# The normal-ordered no-pair Hamiltonian and the permutational symmetry of its integrals

## Premises and notation

Hartree atomic units are used, so that $c$ is the inverse of the fine-structure constant. Positions are written $\mathbf x$, with $x=|\mathbf x|$, and the imaginary unit is $\mathrm i$.

**P1.** $N$ electrons move in the static potential $V$ of fixed nuclei. The one-electron operator, with the rest energy subtracted, is

$$h=c\,\boldsymbol\alpha\cdot\mathbf p+(\beta-1)c^2+V .$$

The constant repulsion between nuclei is left out.

**P2.** The electrons interact through the instantaneous Coulomb potential $1/x_{12}$, where $x_{12}=|\mathbf x_1-\mathbf x_2|$.

**P3.** A fixed orthonormal set of $M=2n$ four-component spinors $\psi_p$ is taken from the positive-energy branch of a chosen reference Dirac operator. The operator $\Lambda$ projects every electron onto their span. The no-pair Hamiltonian is defined as

$$H=\Lambda\Big(\sum_{\mu}h(\mu)+\sum_{\mu<\mu'}\frac1{x_{\mu\mu'}}\Big)\Lambda ,$$

where $\mu$ and $\mu'$ number the electrons.

The operators $p^\dagger$ and $p$ create and annihilate an electron in $\psi_p$. They obey $pq^\dagger+q^\dagger p=\delta_{pq}$ and $pq+qp=0$. A reference determinant $\Phi$ is built from $N$ of the spinors. The indices $i,j$ denote its occupied spinors, $a,b$ the virtual ones, and $p,q,r,s$ either kind. The occupation $\nu_p$ is 1 for an occupied and 0 for a virtual spinor.

With $h_{pq}=\int\psi_p^\dagger h\psi_q\,d^3x$ and the overlap density $\rho_{pq}=\psi_p^\dagger\psi_q$, the two-electron integrals are

$$(pq|rs)=\iint\frac{\rho_{pq}(\mathbf x_1)\,\rho_{rs}(\mathbf x_2)}{x_{12}}\,d^3x_1\,d^3x_2 ,$$

$$\langle pq|rs\rangle=(pr|qs),\qquad \langle pq\|rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle .$$

## (a) Write the Hamiltonian in second quantization

In a complete spinor basis, the operator between the projectors is $\sum h_{pq}p^\dagger q+\frac12\sum\langle pq|rs\rangle p^\dagger q^\dagger sr$. A term that annihilates an electron outside the retained set gives zero on a projected state. A term that creates one there is removed by the left-hand $\Lambda$. The projection therefore restricts all sums to the $M$ positive-energy spinors.

Exchanging the summation indices $r$ and $s$ and using $rs=-sr$ gives

$$\sum\langle pq|rs\rangle\,p^\dagger q^\dagger sr=-\sum\langle pq|sr\rangle\,p^\dagger q^\dagger sr .$$

The average of the two sides leads to

$$H=\sum_{pq}h_{pq}\,p^\dagger q+\frac14\sum_{pqrs}\langle pq\|rs\rangle\,p^\dagger q^\dagger sr .\tag{1}$$

Renaming $\mathbf x_1\leftrightarrow\mathbf x_2$ shows that $\langle pq|rs\rangle=\langle qp|sr\rangle$. The relation $\rho_{pq}^*=\rho_{qp}$ shows that $\langle pq|rs\rangle^*=\langle rs|pq\rangle$. Hence

$$\langle pq\|rs\rangle=-\langle qp\|rs\rangle=-\langle pq\|sr\rangle=\langle rs\|pq\rangle^* .\tag{2}$$

## (b) Bring it to normal order relative to $\Phi$

**Step 1: normal products.** The operators $a$ and $i^\dagger$ give zero on $\Phi$ and are called quasiparticle annihilators. Their adjoints $a^\dagger$ and $i$ are quasiparticle creators. The normal product $\{\cdots\}$ places all quasiparticle creators on the left and carries the sign of the permutation needed. Its expectation value in $\Phi$ is zero, because it has an annihilator acting on the ket or a creator acting on the bra.

**Step 2: contractions.** A contraction is the difference between a product of two operators and its normal product. For two occupied indices, $\{i^\dagger j\}=-ji^\dagger=i^\dagger j-\delta_{ij}$. In the other three cases $p^\dagger q$ is already in normal order. Thus

$$p^\dagger q=\{p^\dagger q\}+\nu_p\delta_{pq}.\tag{3}$$

The contractions within $p^\dagger q^\dagger$ and within $sr$ vanish, since these operators anticommute.

**Step 3: the two-electron string.** By Wick's theorem, a product of fermion operators equals its normal product plus the normal products with all possible contractions. Each term has the sign of the permutation that makes the contracted operators adjacent. In $p^\dagger q^\dagger sr$, the pairs $(p^\dagger,r)$ and $(q^\dagger,s)$ need an even number of transpositions, and the pairs $(p^\dagger,s)$ and $(q^\dagger,r)$ an odd number. Therefore

$$\begin{aligned}p^\dagger q^\dagger sr={}&\{p^\dagger q^\dagger sr\}+\nu_p\delta_{pr}\{q^\dagger s\}+\nu_q\delta_{qs}\{p^\dagger r\}\\&-\nu_p\delta_{ps}\{q^\dagger r\}-\nu_q\delta_{qr}\{p^\dagger s\}\\&+\nu_p\nu_q(\delta_{pr}\delta_{qs}-\delta_{ps}\delta_{qr}).\end{aligned}\tag{4}$$

**Step 4: single contractions.** Insert (4) into (1) and rename the two free indices of each term $p$ and $q$. The four singly contracted terms give

$$\frac14\sum_{pq}\sum_i\Big[\langle ip\|iq\rangle+\langle pi\|qi\rangle-\langle ip\|qi\rangle-\langle pi\|iq\rangle\Big]\{p^\dagger q\}.$$

By (2), each of the four contributions, taken with its sign, equals $\langle pi\|qi\rangle$. The factor $\frac14$ cancels.

**Step 5: full contractions.** The last line of (4) gives

$$\frac14\sum_{ij}\big[\langle ij\|ij\rangle-\langle ij\|ji\rangle\big]=\frac12\sum_{ij}\langle ij\|ij\rangle .$$

By (3), the one-electron part of (1) is $\sum h_{pq}\{p^\dagger q\}+\sum_ih_{ii}$.

**Step 6: collection.** The constant term and the coefficient of $\{p^\dagger q\}$ are

$$E_0=\sum_ih_{ii}+\frac12\sum_{ij}\langle ij\|ij\rangle,\qquad f_{pq}=h_{pq}+\sum_i\langle pi\|qi\rangle .\tag{5}$$

So $H=E_0+H_N$, with

$$H_N=\sum_{pq}f_{pq}\{p^\dagger q\}+\frac14\sum_{pqrs}\langle pq\|rs\rangle\{p^\dagger q^\dagger sr\}.\tag{6}$$

Step 1 gives $E_0=\langle\Phi|H|\Phi\rangle$, and (2) shows that the Fock matrix $f$ is Hermitian. No property of $\Phi$ has been used other than its being a determinant of the retained spinors.

## (c) Specialize to the Dirac–Hartree–Fock determinant

A normal product gives zero on $\Phi$ unless all its operators are quasiparticle creators. With $\Phi_i^a=a^\dagger i\,\Phi$ and $\Phi_{ij}^{ab}=a^\dagger b^\dagger ji\,\Phi$,

$$H_N\Phi=\sum_{ai}f_{ai}\Phi_i^a+\frac14\sum_{abij}\langle ab\|ij\rangle\Phi_{ij}^{ab}.\tag{7}$$

The Dirac–Hartree–Fock (DHF) determinant is defined here as one whose energy is stationary under unitary rotations within the retained set. A rotation among occupied spinors multiplies $\Phi$ by a phase, and a rotation among virtual spinors leaves it unchanged. The mixing rotation $\exp(t\,a^\dagger i-t^*i^\dagger a)$ changes $\Phi$ by $t\,\Phi_i^a$ to first order. By (7), the energy then changes by $2\,\mathrm{Re}(t^*f_{ai})$. This vanishes for every complex $t$ if and only if $f_{ai}=0$.

For such a determinant $E_0=E_{\rm DHF}$, and the **result** is

$$\boxed{H=E_{\rm DHF}+\sum_{pq}f_{pq}\{p^\dagger q\}+\frac14\sum_{pqrs}\langle pq\|rs\rangle\{p^\dagger q^\dagger sr\}}\tag{8}$$

with all sums over positive-energy spinors.

Three consequences follow.

1. The occupied and virtual blocks of $f$ can be diagonalized separately, because the sum over $i$ in (5) is invariant under rotations of the occupied spinors. In this canonical basis $f_{pq}=\varepsilon_p\delta_{pq}$.

2. By (7), $\Phi$ couples to double excitations with the matrix element $\langle ab\|ij\rangle$, and its coupling to single excitations vanishes. The eigenvalues of $H_N$ are energies measured from $E_{\rm DHF}$. 

3. The diagonal elements of $H_N$ depend on the changes of occupation. Equation (3) gives $\{p^\dagger p\}=p^\dagger p-\nu_p$. For $p\ne q$, equation (4) then gives $\{p^\dagger q^\dagger qp\}=(p^\dagger p-\nu_p)(q^\dagger q-\nu_q)$. A determinant $\Phi'$ with occupations $\nu_p+\eta_p$ therefore has

$$\langle\Phi'|H_N|\Phi'\rangle=\sum_p\varepsilon_p\eta_p+\frac12\sum_{pq}\langle pq\|pq\rangle\,\eta_p\eta_q .\tag{9}$$

## (d) Find the permutational symmetry of the integrals

Exchange of the integration variables gives $(pq|rs)=(rs|pq)$. Complex conjugation reverses both densities at once and gives $(pq|rs)^*=(qp|sr)$. The two operations commute and each is its own inverse, so they generate a group of order four:

$$\boxed{(pq|rs)=(rs|pq)=(qp|sr)^*=(sr|qp)^*}\tag{10}$$

If all densities are real, then $\rho_{pq}=\rho_{qp}$, and one pair can be reversed without the other: $(pq|rs)=(qp|rs)$. This third operation doubles the group to order eight. It applies to real spatial orbitals multiplied by spin functions.

The converse also holds. Write $\rho_{pq}=u+\mathrm iv$ with real functions $u$ and $v$, and let $(u|v)$ denote their Coulomb integral. Then

$$(pq|qp)=(u|u)+(v|v),\qquad (qp|qp)=(u|u)-(v|v)-2\mathrm i\,(u|v),$$

and so

$$\mathrm{Re}\big[(pq|qp)-(qp|qp)\big]=2\,(v|v).\tag{11}$$

The Coulomb kernel has a positive Fourier transform, so $(v|v)>0$ unless $v$ vanishes. **The eightfold symmetry therefore holds if and only if every overlap density is real.** For spinors with complex overlap densities, the general symmetry is the fourfold one of (10).

## (e) Count the integrals

**Complex spinors.** The integrals to be stored correspond to the classes into which (10) divides the $M^4$ index quadruples. By Burnside's lemma, the number of classes is the mean number of quadruples fixed by a group element.

| Image of $pqrs$ | Condition to be fixed | Number fixed |
|---|---|---|
| $pqrs$ | none | $M^4$ |
| $rspq$ | $p=r,\ q=s$ | $M^2$ |
| $qpsr$ | $p=q,\ r=s$ | $M^2$ |
| $srqp$ | $p=s,\ q=r$ | $M^2$ |

With $M=2n$, the mean is

$$\mathcal N_4=\frac{M^4+3M^2}{4}=4n^4+3n^2 .\tag{12}$$

**Real orbitals.** A set of $n$ real spatial orbitals also supplies $2n$ one-electron states. It has $n(n+1)/2$ distinct densities, and an integral is an unordered pair of them. Hence

$$\mathcal N_8=\frac12\cdot\frac{n(n+1)}2\left[\frac{n(n+1)}2+1\right]=\frac{n(n+1)(n^2+n+2)}8 .\tag{13}$$

**Result.** For large $n$ there are $(2n)^4/4=4n^4$ complex integrals against $n^4/8$ real ones. The ratio 32 is the product of $2^4$, from the doubled range of each index, and 2, from the halved symmetry group.

**Real numbers to be stored.** The Hermitian matrix $\rho_{pq}$ is made of $M^2$ real functions. Every integral is a fixed linear combination of their Coulomb integrals, which form a real symmetric matrix. The number of real entries is therefore $M^2(M^2+1)/2$, with leading term $8n^4$, or 64 times that of (13).

This agrees with (12). The classes $(pp|rr)$ and $(pq|qp)$ are real by (10). Each kind has $M(M+1)/2$ members and $M$ are shared, which makes $M^2$ real classes. The number of real entries is then $2\mathcal N_4-M^2=M^2(M^2+1)/2$.

**Kramers pairs.** Equation (12) uses permutations alone. Suppose in addition that the set consists of $n$ pairs $\psi_p$ and $\psi_{\bar p}=\mathcal T\psi_p$. Here $\mathcal T$ is time reversal: complex conjugation followed by $-\mathrm i\sigma_y$ on the upper and on the lower two components. It obeys $\mathcal T^2=-1$ and, at each point, $(\mathcal T\psi)^\dagger(\mathcal T\phi)=\phi^\dagger\psi$. Consequently

$$\rho_{\bar p\bar q}=\rho_{qp},\qquad\rho_{p\bar q}=-\rho_{q\bar p}.$$

All densities now follow from one Hermitian $n\times n$ block, with $n^2$ real functions, and one complex antisymmetric block, with $n(n-1)$. Their total is $n(2n-1)$, so the number of real entries falls to

$$\mathcal N_K=\tfrac12\,n(2n-1)\,\big[n(2n-1)+1\big].\tag{14}$$

The leading term is $2n^4$, or 16 times that of (13).

All three curves rise with $n$ and level off only for large sets, approaching 64, 32 and 16 from below. They show the real entries $M^2(M^2+1)/2$, the classes (12) and the real entries (14) with Kramers pairing, each divided by the count (13) for real orbitals with the same number $M=2n$ of one-electron states. The leading terms thus overstate the extra storage in a small basis: at $n$ = 3 the ratios are only 31.7, 16.7 and 5.7.

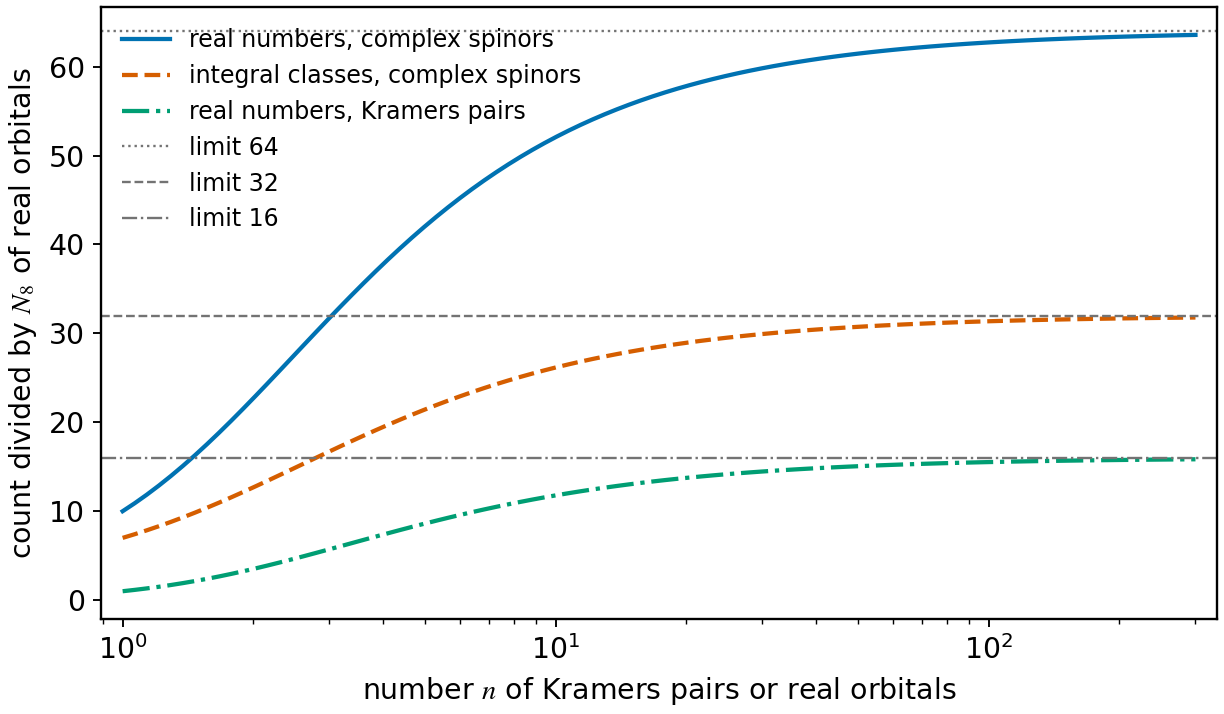

Equations (8), (10) and (12) hold under P1–P3, with a stationary determinant in (8). Equation (14) needs the Kramers pairing as well. None of the counts uses spatial symmetry.

## (f) Numerical illustration: Li⁺ in an s–p spinor basis

### The basis

Take two electrons and a point nucleus, $V=-Z/x$, with $Z$ = 3 and $c$ = 137.036. The model basis has one $s_{1/2}$ shell, labelled $k=1$, and one $p_{3/2}$ shell, labelled $k=2$. Thus $M=6$ and $n=3$.

In the angular channel with Dirac quantum number $\kappa=-k$, the reference operator has the potential $-\zeta_k/x$. The charges $\zeta_1$ = 2.7 and $\zeta_2$ = 8 are assumed parameters, and the energies below are those of this model.

The spinors are

$$\psi=\frac1x\begin{pmatrix}P_k\,\Omega\\-\mathrm i\,Q_k\,(\boldsymbol\sigma\cdot\hat{\mathbf x})\,\Omega\end{pmatrix}.$$

Their angular parts are built from the spin functions $\chi_\uparrow,\chi_\downarrow$ and from spherical harmonics with Condon–Shortley phases, for which $Y_{1,-1}=-Y_{11}^*$.

| Label | $k$ | $m$ | $\Omega$ |
|---|---|---|---|
| $\uparrow$ | 1 | $1/2$ | $Y_{00}\chi_\uparrow$ |
| $\downarrow$ | 1 | $-1/2$ | $Y_{00}\chi_\downarrow$ |
| $A$ | 2 | $3/2$ | $Y_{11}\chi_\uparrow$ |
| $B$ | 2 | $1/2$ | $\sqrt{2/3}\,Y_{10}\chi_\uparrow+\sqrt{1/3}\,Y_{11}\chi_\downarrow$ |
| $C$ | 2 | $-1/2$ | $\sqrt{1/3}\,Y_{1,-1}\chi_\uparrow+\sqrt{2/3}\,Y_{10}\chi_\downarrow$ |
| $D$ | 2 | $-3/2$ | $Y_{1,-1}\chi_\downarrow$ |

The radial Dirac equations of the reference operator, with eigenvalue $e$, are

$$-\frac\zeta xP-c\Big(Q'+\frac kxQ\Big)=eP,\qquad c\Big(P'-\frac kxP\Big)-\Big(\frac\zeta x+2c^2\Big)Q=eQ .$$

Insert $P\propto x^\gamma\exp(-\lambda x)$ and $Q=-\tau P$. The terms in $1/x$ require $\zeta=c\tau(k+\gamma)$ and $\tau\zeta=c(k-\gamma)$. The remaining terms require $e=-c\tau\lambda$ and $\lambda(1+\tau^2)=2c\tau$. The solution is

$$\gamma_k=\sqrt{k^2-\zeta_k^2/c^2},\qquad\lambda_k=\frac{\zeta_k}k,\qquad e_k=-\frac{\zeta_k^2}{k(k+\gamma_k)} .$$

Since $e_k+c^2=c^2\gamma_k/k>0$, these states belong to the positive-energy branch, as P3 demands. The normalized radial functions are

$$P_k=\sqrt{\frac{k+\gamma_k}{2k}}\,u_k,\qquad Q_k=-\sqrt{\frac{k-\gamma_k}{2k}}\,u_k,\qquad u_k^2=\frac{(2\lambda_k)^{2\gamma_k+1}}{\Gamma(2\gamma_k+1)}\,x^{2\gamma_k}\exp(-2\lambda_kx).$$

The operator $h$ differs from the reference operator by $(\zeta_k-Z)/x$, and $\langle1/x\rangle=\lambda_k/\gamma_k$. Its diagonal elements are therefore

$$h_k=e_k+(\zeta_k-Z)\frac{\lambda_k}{\gamma_k}.$$

### Radial integrals

Because $(\boldsymbol\sigma\cdot\hat{\mathbf x})^2=1$, each density factorizes as $\rho_{pq}=d_{kk'}(x)\,\Theta_{pq}/x^2$. Here $\Theta_{pq}=\Omega_p^\dagger\Omega_q$ and $d_{kk'}=P_kP_{k'}+Q_kQ_{k'}$. Explicitly, $d_{kk}=u_k^2$ and $d_{12}=w\,u_1u_2$, with

$$w=\sqrt{\frac{(1+\gamma_1)(2+\gamma_2)}8}+\sqrt{\frac{(1-\gamma_1)(2-\gamma_2)}8}.$$

Let $\Theta^{(L)}$ be the part of $\Theta$ made of spherical harmonics of rank $L$. The multipole expansion of $1/x_{12}$ gives

$$(pq|rs)=\sum_L\frac{4\pi}{2L+1}\,R^L[d,d']\int\Theta_{pq}^{(L)}\Theta_{rs}^{(L)}\,d\hat{\mathbf x},\tag{15}$$

$$R^L[d,d']=\iint d(x_1)\,d'(x_2)\,\frac{x_<^L}{x_>^{L+1}}\,dx_1\,dx_2 ,$$

where $d$ and $d'$ are the radial factors of the two densities, and $x_<$ and $x_>$ are the smaller and the larger radius.

Apart from constant factors, $d=x^g\exp(-\xi x)$ and $d'=x^{g'}\exp(-\xi'x)$. Substituting $x_<=t\,x_>$ in each of the two regions and integrating over $x_>$ leaves

$$R^L=\Gamma(g+g'+1)\int_0^1\left[\frac{t^{g'+L}}{(\xi+\xi't)^{g+g'+1}}+\frac{t^{g+L}}{(\xi'+\xi t)^{g+g'+1}}\right]dt .\tag{16}$$

With the constant factors restored, the values are as follows.

| Quantity | Value in hartree |
|---|---|
| $h_1$ | -4.45551 |
| $h_2$ | 2.00256 |
| $F_{11}=R^0[d_{11},d_{11}]$ | 1.68774 |
| $F_{12}=R^0[d_{11},d_{22}]$ | 1.54156 |
| $G=R^1[d_{12},d_{12}]$ | 0.93142 |
| $F_{22}^{(0)}=R^0[d_{22},d_{22}]$ | 1.45364 |
| $F_{22}^{(2)}=R^2[d_{22},d_{22}]$ | 0.70331 |

### Angular factors

The density $\rho_{pq}$ varies with the azimuth $\varphi$ as $\exp[\mathrm i(m_q-m_p)\varphi]$. It is odd under inversion when it joins an s to a p spinor, and even otherwise. So $(pq|rs)$ vanishes unless $m_p+m_r=m_q+m_s$ and an even number of its four spinors are of p type.

Let $\Phi$ have $\uparrow$ and $\downarrow$ occupied. Equation (15) gives three groups of integrals.

*Densities within the s shell.* Here $\Theta_{ij}=\delta_{ij}/4\pi$. It follows that $\langle\uparrow\downarrow\|\uparrow\downarrow\rangle=F_{11}$ and $(aa|ii)=F_{12}$.

*Densities joining the shells.* The function $\Theta_{ia}$ is $Y_{00}$ times the spin-$i$ component of $\Omega_a$, and has rank 1. Thus $(ai|ia)$ is $G/3$ times the weight of spin $i$ in $\Omega_a$, and $\sum_i(ai|ia)=G/3$. In the same way,

$$\langle AD\|\uparrow\downarrow\rangle=(A{\uparrow}|D{\downarrow})-(A{\downarrow}|D{\uparrow})=-\frac G3-0=-\frac G3,$$

$$\langle BC\|\uparrow\downarrow\rangle=(B{\uparrow}|C{\downarrow})-(B{\downarrow}|C{\uparrow})=\frac{2G}9+\frac G9=\frac G3 .$$

*Densities within the p shell.* Put $\Pi=(3\cos^2\theta-1)/2$, whose square integrates to $4\pi/5$ over the sphere. Then $\Theta_{AA}=\Theta_{DD}=(1-\Pi)/4\pi$, $\Theta_{BB}=\Theta_{CC}=(1+\Pi)/4\pi$ and $\Theta_{AD}=\Theta_{BC}=0$. Hence

$$\langle AD\|AD\rangle=\langle BC\|BC\rangle=F_{22}^{(0)}+\tfrac1{25}F_{22}^{(2)} .$$

The functions $\Theta_{AB}=-\Theta_{DC}^*=\sqrt{2/3}\,Y_{11}^*Y_{10}$ and $\Theta_{AC}=\Theta_{DB}^*=-\sqrt{1/3}\,(Y_{11}^*)^2$ have rank 2. The squared modulus of each integrates to $1/(10\pi)$, so

$$\langle AD\|BC\rangle=(AB|DC)-(AC|DB)=-\tfrac2{25}F_{22}^{(2)}-\tfrac2{25}F_{22}^{(2)}=-\tfrac4{25}F_{22}^{(2)} .$$

### Symmetry and counts

The integral $(A{\uparrow}|{\uparrow}A)=G/3$ equals 0.31047 hartree. Reversing its first pair gives $({\uparrow}A|{\uparrow}A)$, which is zero by the rule for $m$. The eightfold symmetry thus fails in this basis, as (11) requires for the complex density $\rho_{A\uparrow}\propto Y_{11}^*$.

By (12), the 1296 index quadruples fall into 351 classes, which hold 666 real numbers. The spinors with opposite $m$ in each shell are Kramers partners up to a sign, so (14) lowers this to 120 real numbers. By (13), three real orbitals have 21 integrals.

### Reference energy and Fock matrix

Both $h_{pq}$ and $\sum_i\langle pi\|qi\rangle$ vanish unless $\psi_p$ and $\psi_q$ have the same $m$ and the same parity. No two spinors of the basis share both, so $f$ is diagonal. By part (c), $\Phi$ is a DHF determinant of this basis and the spinors are canonical. Equation (5) gives

$$E_{\rm DHF}=2h_1+F_{11},\qquad\varepsilon_1=h_1+F_{11},\qquad\varepsilon_2=h_2+2F_{12}-\frac G3 .$$

The values are $E_{\rm DHF}$ = -7.22328 hartree, $\varepsilon_1$ = -2.76777 hartree and $\varepsilon_2$ = 4.77521 hartree.

For $c\to\infty$ one has $\gamma_1\to1$ and $h_1\to\zeta_1^2/2-Z\zeta_1$, and (16) gives $F_{11}\to5\zeta_1/8$. The reference energy tends to $\zeta_1^2-2Z\zeta_1+5\zeta_1/8$, which is -7.22250 hartree. Its relativistic shift at fixed $\zeta_1$ is therefore −0.781 millihartree.

### Correlation energy

The correlation energy $E_{\rm corr}$ of this model is defined as its lowest two-electron energy minus the energy $E_{\rm DHF}$ of the filled s shell. The selection rules confine the coupling of $\Phi$ to determinants of even parity and total $m=0$. These are $\Phi$, $\Phi_{\uparrow\downarrow}^{AD}$ and $\Phi_{\uparrow\downarrow}^{BC}$. For either excited determinant, (9) applies with $\eta=+1$ on its two p spinors and $\eta=-1$ on both s spinors:

$$\Delta_0=2\varepsilon_2-2\varepsilon_1+F_{11}+F_{22}^{(0)}+\tfrac1{25}F_{22}^{(2)}-2\Big(2F_{12}-\frac G3\Big).$$

The couplings to $\Phi$ come from (7). The two excited determinants are joined by the term $\langle AD\|BC\rangle\{A^\dagger D^\dagger CB\}$ of (8). In the order listed,

$$H_N=\begin{pmatrix}0&-G/3&G/3\\-G/3&\Delta_0&-\frac4{25}F_{22}^{(2)}\\G/3&-\frac4{25}F_{22}^{(2)}&\Delta_0\end{pmatrix}.$$

The sum of the two excited determinants decouples. Their normalized difference has the diagonal element $\Delta=\Delta_0+\frac4{25}F_{22}^{(2)}$, equal to 12.8227 hartree, and couples to $\Phi$ through $-\sqrt2\,G/3$. The secular equation is $E(E-\Delta)=2G^2/9$, and its lower root is

$$E_{\rm corr}=\frac12\left(\Delta-\sqrt{\Delta^2+\frac{8G^2}9}\right).$$

The model has $E_{\rm corr}$ = **-0.01502 hartree** and the total energy $E_{\rm DHF}+E_{\rm corr}$ = **-7.23830 hartree**. Diagonalizing the original form (1) in the space of all 15 two-electron determinants gives the same value as its lowest eigenvalue.